A hydrogen atom excited to 3d falls to 2p and emits red light, whose circular polarization tells how the electron was orbiting. A 3d magnet absorbs X-rays at its L edges by lifting a 2p electron into an empty 3d state, and there the difference between the two circular polarizations gives the orbital magnetic moment. One diagram serves both: read it downwards for the atom, upwards for the magnet. Band widths are transition strengths, $R$ is the radial integral, and $q$ is the photon's angular momentum along $z$.

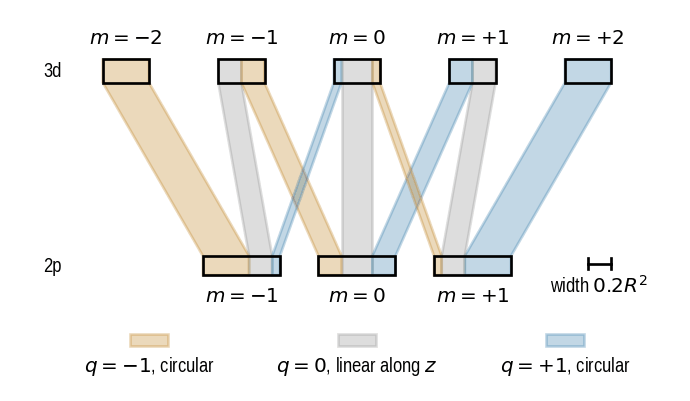

Start with the upper boxes. They are equally wide, so every hydrogen 3d state decays at the same rate, whatever its $m$. In the magnet, the same equality means that the total absorption $I$, summed over the three polarizations, counts the empty 3d states without regard to their orientation.

Now take the blue part of each upper box minus the ochre part, as a fraction of the box. From right to left this excess falls in equal steps, from all blue to all ochre. It is therefore $m/2$, and an average over many atoms needs only the mean $m$:

$$\frac{N_+-N_-}{N}=\frac{\langle m\rangle}{2}.$$

Here $N_+$ and $N_-$ count the photons of the two circular polarizations emitted along $z$, and $N_0$ those emitted at right angles to $z$ and polarized along it; $N$ is the sum of the three. With the same small detector and counting time, bands of equal width give equal counts.

For the magnet, the intensities $I_q$ replace the photon numbers, and $\langle m\rangle$ becomes the mean over the *holes*. This changes the sign. A full shell has no net orbital angular momentum, so holes with positive $m$ leave electrons with negative $L_z$. Since the electron's charge is negative, the orbital moment is then positive: $n_h\langle m\rangle_{\text{holes}}$ Bohr magnetons for $n_h$ holes.

A one-electron model of a d⁷ ion, with its three holes treated as pure 3d and one $R$ for all transitions, shows the size of the effect. With magnetization and beam both along the ion's $x$ axis (the $z$ of the diagram), the calculated circular difference is $0.0754\,R^2$ out of a total of $1.2\,R^2$, or 6.3%. Hence $\langle m\rangle_{\text{holes}}=0.126$, and the orbital moment is $3\times0.126\approx0.38\,\mu_B$. For a hydrogen gas whose 3d electrons had the same mean $m$, $(N_+-N_-)/N$ would also be 6.3%.

Spin–orbit coupling adds a condition. It splits the 2p level of the magnet into two well-separated edges, L₃ and L₂, whereas the bands drawn here ignore spin. The rule holds for the two edges added together, each spectrum first divided by photon energy. Hydrogen's fine structure is far smaller, but its 3d–2p components must be added in the same way.

The grey bands demand the same effort in both experiments. Light with $q=0$ is not emitted along $z$, nor can a beam along $z$ supply it, so the full total requires a second direction.